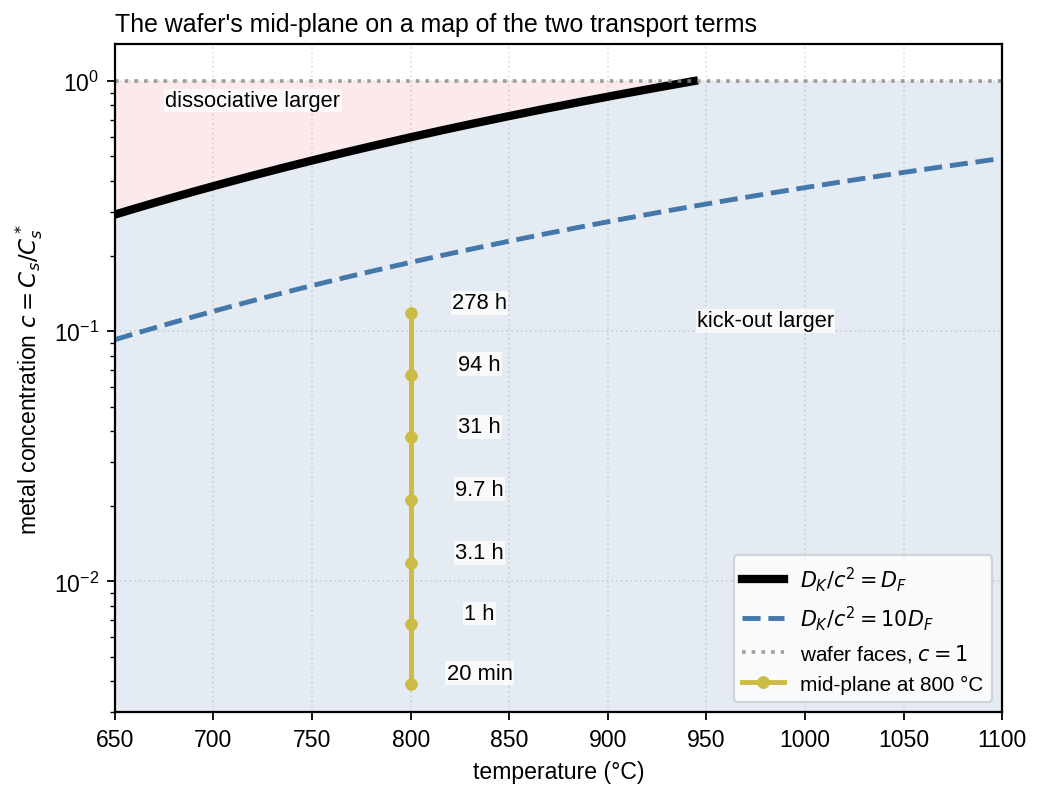

**Exercise**

A silicon wafer 300 µm thick, free of internal defects, takes up a metal through both faces at 800 °C. The model's input values are loosely like those of gold in silicon. We follow the thin layer at the wafer's mid-plane. Its concentration $c$ counts metal atoms on lattice sites, as a fraction of the solubility.

A fast-moving metal atom can take a lattice site in two ways:

- **Kick-out:** it pushes a silicon atom out of its site, and this extra atom must escape to a face.
- **Dissociative:** it drops into a vacancy, which must be supplied from a face.

The effective diffusion coefficient is the sum $D_K/c^2 + D_F$, kick-out term first. $D_K$ and $D_F$ depend only on temperature.

1. Use the points for 1 h and 94 h to find the exponent $n$ in $c \propto t^n$.
2. How many times larger than the dissociative term is the kick-out term at the mid-plane after 1 h? And after 278 h?
3. Estimate when the layer will reach the dashed curve.
4. After 278 h, is there a depth in the wafer at which the two terms are equal?

**Solution**

**1.** The points lie at $c \approx 0.0068$ and $0.067$, so $c$ grows about tenfold while time grows 94-fold:

$$n \approx \frac{\log 10}{\log 94} \approx 0.5$$

The concentration rises as the square root of time.

**2.** On the black curve the terms are equal, so $D_K/D_F = c_{\text{eq}}^2$, where $c_{\text{eq}}$ is the curve's height. At 800 °C, $c_{\text{eq}} \approx 0.6$. For the layer, the ratio of the terms is therefore

$$\frac{D_K/c^2}{D_F} = \left(\frac{c_{\text{eq}}}{c}\right)^2$$

After 1 h: $(0.6/0.0068)^2 \approx 8000$. After 278 h: $(0.6/0.12)^2 = 25$.

The layer's own filling weakens the kick-out term. Where $c$ is small, kicked-out silicon atoms are crowded far beyond their equilibrium number, by a factor $1/c$. This excess drives them towards the faces, and it shrinks as $c$ rises.

**3.** On the dashed curve the ratio is 10. Since $c^2 \propto t$, the ratio falls as $1/t$. To go from 25 to 10, time must grow by a factor of 2.5:

$$t \approx 2.5 \times 278\ \text{h} \approx 700\ \text{h}$$

This is a rough value, because the square-root law holds only while $c$ is small.

**4.** Yes. The faces are held at $c = 1$. Go straight up from the yellow points to the dotted line: on the way you cross the black curve. Concentration varies continuously from face to mid-plane, so each half of the wafer contains a depth where $c = c_{\text{eq}}$. Between that depth and the face the dissociative term is larger; deeper in, kick-out is. One wafer, at one temperature, has both regimes at once.

Run time: the run behind this needed 1.4 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
